Dear colleague,

The ballistic conductance per area of a metal, averaged over crystal orientation, is $3/(4\rho_0\lambda)$, where the figure of merit $\rho_0\lambda$ is the product of bulk resistivity and mean free path. I derive this for you first in a model with one orbital per site, and then for a Fermi surface of any shape. About your tungsten contact I use one fact: the lattice is body-centred cubic (bcc), as listed in Blaschke's compiled values. The model shares this lattice, but its band and its parameters are assumed, so the numbers below are the model's and not tungsten's.

## Premises and two integrals

I take independent electrons at zero temperature and in linear response, in spin-degenerate bands with $E(\mathbf k)=E(-\mathbf k)$. The velocity is $\mathbf v=\nabla_{\mathbf k}E/\hbar$, and $\mathbf n=\mathbf v/|\mathbf v|$ is the unit normal of the Fermi surface. Surface integrals run over all sheets in one Brillouin zone, counted once for both spins, and $S$ is their total area. The conductance quantum is $G_0=2e^2/h$.

The contact is a piece of perfect crystal with cross-section $A$ and axis along the unit vector $\mathbf u$. It joins two reservoirs that absorb arriving electrons without reflection, and nothing scatters inside it. I take it wide enough to replace sums over transverse wave vectors by integrals. Its resistance $R$ is measured from one reservoir to the other, $g=1/(RA)$ is its conductance per area, and $RA$ is the specific Sharvin resistance.

By the Landauer formula each forward-moving channel contributes $G_0$. Transverse wave vectors have the density $A/(2\pi)^2$, and a surface element $dS$ covers the area $|\mathbf n\cdot\mathbf u|\,dS$ of the transverse plane. Of the two elements at $\mathbf k$ and $-\mathbf k$, one moves forward and one backward, which supplies a factor $1/2$:

$$g(\mathbf u)=\frac{G_0}{8\pi^2}\int|\mathbf n\cdot\mathbf u|\,dS. \tag{1}$$

For the bulk I use the Boltzmann equation in the relaxation-time approximation,

$$\sigma_{ij}=2e^2\int\frac{d^3k}{(2\pi)^3}\,\tau\,v_iv_j\,\delta(E-E_F),$$

with a constant mean free path, $\tau(\mathbf k)=\lambda/|\mathbf v|$. Since $d^3k=dS\,dE/(\hbar|\mathbf v|)$, the speed cancels. The component along $\mathbf u$ is

$$\sigma(\mathbf u)=\sum_{ij}u_i\sigma_{ij}u_j=\frac{G_0\lambda}{4\pi^2}\int(\mathbf n\cdot\mathbf u)^2\,dS. \tag{2}$$

Random orientation means that $\mathbf u$ is uniformly distributed over the unit sphere in the frame of the crystal, and angle brackets denote this average. I define $\rho_0$ by $1/\rho_0=\langle\sigma(\mathbf u)\rangle$. In a cubic crystal the conductivity tensor is a multiple of the unit tensor, so $\rho_0$ is the ordinary resistivity.

For a fixed unit vector $\mathbf n$, put $\mu=\mathbf n\cdot\mathbf u$. The element of solid angle is $d\mu$ times the element of azimuth about $\mathbf n$, so $\mu$ is uniformly distributed between $-1$ and $1$. Hence

$$\langle|\mu|\rangle=\int_0^1\mu\,d\mu=\frac12,\qquad \langle\mu^2\rangle=\int_0^1\mu^2\,d\mu=\frac13. \tag{3}$$

## One orbital on a bcc lattice

Put one orbital of zero energy and one electron on each site of a bcc lattice with cube edge $a$. Join each site to its eight neighbours at $(\pm1,\pm1,\pm1)\,a/2$ by a hopping element $-t$, with $t>0$. The primitive cell holds one site, so there is one band, and the sum over the eight Bloch phases factorises:

$$E(\mathbf k)=-8t\cos\frac{k_xa}{2}\cos\frac{k_ya}{2}\cos\frac{k_za}{2}. \tag{4}$$

The Brillouin zone is the region $|k_i|+|k_j|\le 2\pi/a$ for each pair $i\ne j$, and its volume is $2(2\pi/a)^3$. Within it, at most one component of $\mathbf k$ can exceed $\pi/a$ in magnitude, so at most one cosine is negative. The energy is therefore negative inside the cube $|k_i|<\pi/a$ and positive outside it. This cube fills half the zone and, with two spins, holds one electron per site. Thus $E_F=0$, and the Fermi surface is a cube with six faces of area $(2\pi/a)^2$:

$$S=\frac{24\pi^2}{a^2}.$$

On the face $k_x=\pi/a$, differentiation of (4) gives

$$v_x=\frac{4ta}{\hbar}\cos\frac{k_ya}{2}\cos\frac{k_za}{2},\qquad v_y=v_z=0, \tag{5}$$

and the other faces follow by symmetry. The speed vanishes on the edges, which have no area and contribute nothing to (1) or (2).

Each surface integral is now a sum of six terms. The two faces perpendicular to axis $i$ have $|\mathbf n\cdot\mathbf u|=|u_i|$, so (1) becomes

$$g(\mathbf u)=\frac{G_0}{a^2}\,s(\mathbf u),\qquad s=|u_x|+|u_y|+|u_z|. \tag{6}$$

In (2) the same faces give $u_x^2+u_y^2+u_z^2=1$. Then $\sigma=2G_0\lambda/a^2$ in every direction, and

$$\rho_0\lambda=\frac{a^2}{2G_0}. \tag{7}$$

The hopping element has dropped out of both results, and the lattice constant drops out of their product, $g\rho_0\lambda=s/2$. By (3), each of the three terms of $s$ averages to $1/2$. Therefore

$$\langle g\rangle=\frac{3G_0}{2a^2}=\frac{3}{4\rho_0\lambda}. \tag{8}$$

## Counting the channels one by one

You can check (6) without projecting any surface. Slice the crystal into lattice planes perpendicular to $\mathbf u$, with spacing $d$. Each plane has $2d/a^3$ sites per unit area, and there are as many transverse wave vectors per unit area. For each of them, the longitudinal wave number $q$ enters through a phase $\chi=qd$ with period $2\pi$. Every upward crossing of $E=0$ within one period is a forward channel. Apart from a set of transverse wave vectors of zero area, (4) gives the following counts.

- **Along [100]**, $d=a/2$ and $E\propto\cos\chi$. There is one upward crossing, which makes $1/a^2$ channels per area.
- **Along [110]**, $d=a/\sqrt2$ and $E\propto\cos\chi+\cos[(k_x-k_y)a/2]$. The second term is a constant between $-1$ and $1$, so there is again one upward crossing, which makes $\sqrt2/a^2$ channels per area.
- **Along [111]**, $d=a/(2\sqrt3)$ and $E\propto\cos(\chi+\alpha_x)\cos(\chi+\alpha_y)\cos(\chi+\alpha_z)$, where the $\alpha_i$ are $a/2$ times the components of the transverse wave vector. There are six zeros, three of them upward, which makes $\sqrt3/a^2$ channels per area.

These counts equal $s/a^2$ for the three directions, as (6) requires.

## Any Fermi surface

In the model each face contributed to the averages through (3), whatever way it pointed. The same holds for each element $dS$ of a curved surface. Exchanging the orientation average with the surface integrals in (1) and (2) gives

$$\langle g\rangle=\frac{G_0S}{16\pi^2},\qquad \frac{1}{\rho_0\lambda}=\frac{G_0S}{12\pi^2}. \tag{9}$$

The area cancels in the ratio:

$$\boxed{\;\langle g\rangle=\frac{3}{4\rho_0\lambda}\;} \tag{10}$$

Under the stated premises, (10) holds for any shape and any number of sheets, electron-like or hole-like, and it needs no cubic symmetry. Inserting $S=24\pi^2/a^2$ into (9) returns (7) and (8).

For a sphere of radius $k_F$, the integral (1) does not depend on $\mathbf u$, so the average can be dropped. With $S=4\pi k_F^2$ you have, in every direction,

$$g=\frac{G_0k_F^2}{4\pi},\qquad \rho_0\lambda=\frac{3\pi}{G_0k_F^2},\qquad RA=\frac43\,\rho_0\lambda. \tag{11}$$

The factor $3/4$ is tied to the definition of $\lambda$. If the free path $\ell=|\mathbf v|\tau$ varies over the surface, it stays inside the integral in (2), and $1/\rho_0=(G_0/12\pi^2)\int\ell\,dS$. Equation (10) then holds with $\lambda$ equal to the area-weighted mean of $\ell$. In the model with a constant $\tau$, each cosine in (5) averages to $2/\pi$ over a face, so this mean is $4/\pi^2$ times the longest free path. If you inserted the longest path for $\lambda$, the product $\langle g\rangle\rho_0\lambda$ would be $3\pi^2/16$ instead of $3/4$.

## One grain of a cubic metal

For a single orientation, cubic symmetry confines the product to an interval. Let a bar denote the area-weighted mean over the Fermi surface at fixed $\mathbf u$. Equations (1) and (9) give

$$g(\mathbf u)\,\rho_0\lambda=\frac32\,\overline{|\mu|}.$$

In a cubic crystal (2) is independent of $\mathbf u$ and equal to its own orientation average, so $\overline{\mu^2}=1/3$ in every direction. Since $|\mu|\ge\mu^2$, we have $\overline{|\mu|}\ge1/3$. The Cauchy–Schwarz inequality gives $\overline{|\mu|}\le1/\sqrt3$. Together,

$$\frac12\le g(\mathbf u)\,\rho_0\lambda\le\frac{\sqrt3}{2}. \tag{12}$$

The model reaches the lower limit along [100], where $|\mu|$ is $0$ or $1$ on every face. It reaches the upper limit along [111], where $|\mu|=1/\sqrt3$ on every face. Neither limit can therefore be tightened for cubic metals as a class. Because tungsten is cubic, (12) applies to a tungsten grain that meets the premises, whatever the shape of its Fermi surface.

In the figure, the model's product $g\rho_0\lambda$ sweeps the whole interval (12) as the contact axis turns from [100] to [111], and then falls to $1/\sqrt2$ at [011]. If the axis turns through [110] to [010] instead, the product never exceeds $1/\sqrt2$ and so stays below the orientation average $3/4$. Both curves are $s/2$ from (6) and (7), plotted against the angle $\psi$ between $\mathbf u$ and [100], and they do not depend on $a$, $t$ or $\lambda$.

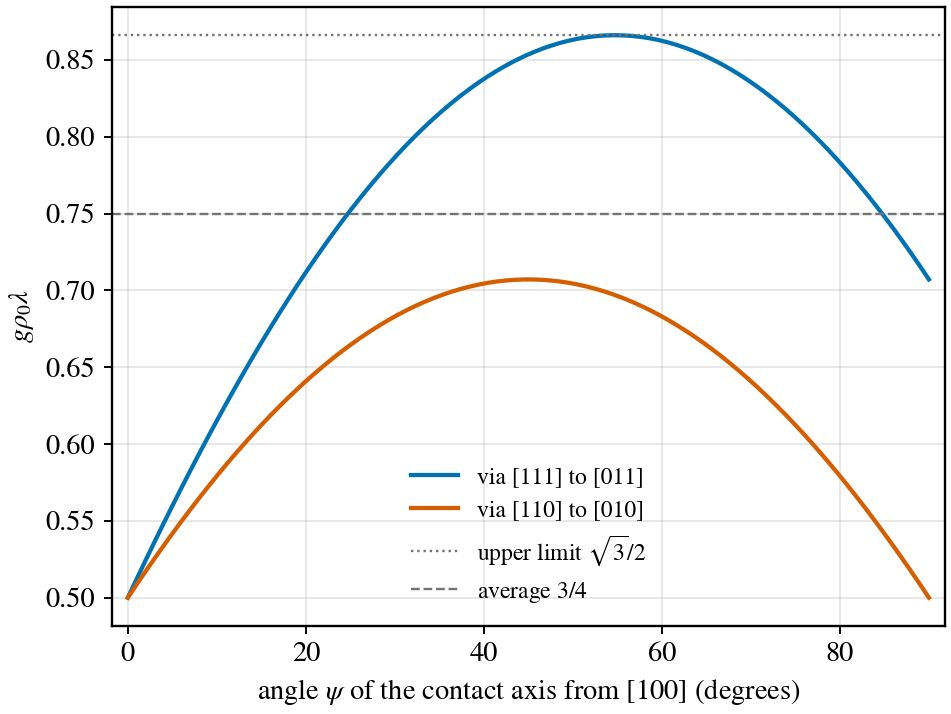

## Numbers for the model

With an assumed lattice constant $a$ = 0.3 nm, equation (7) gives $\rho_0\lambda$ = 5.81 × 10⁻¹⁶ Ω m². For comparison I take a spherical Fermi surface with the same electron density $2/a^3$, which has $k_F=(6\pi^2)^{1/3}/a$. The last column of the table is for a square contact of side 10 nm. In the averaged row, both resistances are formed from $\langle g\rangle$.

| Surface and direction | Channels per nm² | $g\rho_0\lambda$ | $RA$ (Ω m²) | $R$ (Ω) |
|---|---|---|---|---|
| Cube, [100] | 11.1 | 0.500 | 1.16 × 10⁻¹⁵ | 11.6 |
| Cube, [110] | 15.7 | 0.707 | 8.21 × 10⁻¹⁶ | 8.21 |
| Cube, [111] | 19.2 | 0.866 | 6.71 × 10⁻¹⁶ | 6.71 |
| Cube, averaged | 16.7 | 0.750 | 7.74 × 10⁻¹⁶ | 7.74 |
| Sphere, any direction | 13.4 | 0.750 | 9.61 × 10⁻¹⁶ | 9.61 |

The cube has $(6/\pi)^{1/3}$ = 1.24 times the area of the sphere. By (9), the sphere's figure of merit, 7.21 × 10⁻¹⁶ Ω m², exceeds the cube's by this factor, and so does its value of $1/\langle g\rangle$. The last two rows thus have different resistances and the same product.

Equation (10) also says that the averaged contact has the resistance of a bar with the same cross-section, resistivity $\rho_0$ and length $4\lambda/3$. For an assumed $\lambda$ = 20 nm, the model has $\rho_0$ = 2.90 × 10⁻⁸ Ω m, and this length is 26.7 nm.

## Which average your measurement takes

Suppose your contact consists of $N$ grains of equal area side by side, with independent random orientations. Let each grain reach from one reservoir to the other, be wide enough for (1), and conduct independently of the rest. The conductances add, so the conductance per area is the mean of $N$ samples of $g$. By the law of large numbers, $RA$ tends to $1/\langle g\rangle=4\rho_0\lambda/3$ as $N$ grows.

The model gives the scatter at finite $N$ in closed form. With polar angles $\theta$ and $\phi$, and with one octant standing for all eight,

$$\langle|u_xu_y|\rangle=\frac2\pi\int_0^{\pi/2}\sin^3\theta\,d\theta\int_0^{\pi/2}\cos\phi\,\sin\phi\,d\phi=\frac{2}{3\pi}.$$

It follows that $\langle s^2\rangle=1+6\langle|u_xu_y|\rangle=1+4/\pi$. Subtracting $\langle s\rangle^2=9/4$ and dividing the square root by $\langle s\rangle$ gives the relative standard deviation of $g$ for one grain,

$$\delta=\frac23\sqrt{\frac4\pi-\frac54},$$

which is 10.2 %. For $N$ grains it is $\delta/\sqrt N$.

If you instead measure many single-grain contacts and average their resistances, you obtain $\langle1/g\rangle$. The Cauchy–Schwarz inequality gives $\langle g\rangle\langle1/g\rangle\ge1$, so this mean is at least $4\rho_0\lambda/3$. In the model,

$$\frac{\langle1/g\rangle}{\rho_0\lambda}=\frac4\pi\int_0^{\pi/2}\!\!\int_0^{\pi/2}\frac{\sin\theta\,d\theta\,d\phi}{\sin\theta\,(\cos\phi+\sin\phi)+\cos\theta}.$$

Numerical integration gives 1.348, which is 1.1 % above $4/3$. To apply (10) to such a set of contacts, average their conductances.

Finally, take a made-up reading of 10 Ω on a square contact of side 10 nm, made of a cubic metal and meeting the premises. Its specific resistance is $RA$ = 1.00 × 10⁻¹⁵ Ω m². If its conductance per area equals the orientation average, (10) gives you $\rho_0\lambda=3RA/4$ = 7.50 × 10⁻¹⁶ Ω m². If it is one grain of unknown orientation, (12) places $\rho_0\lambda$ between $RA/2$ = 5.00 × 10⁻¹⁶ Ω m² and $\sqrt3\,RA/2$ = 8.66 × 10⁻¹⁶ Ω m². The same interval holds for parallel grains with any distribution of orientations, because an area-weighted mean of values that obey (12) obeys it too.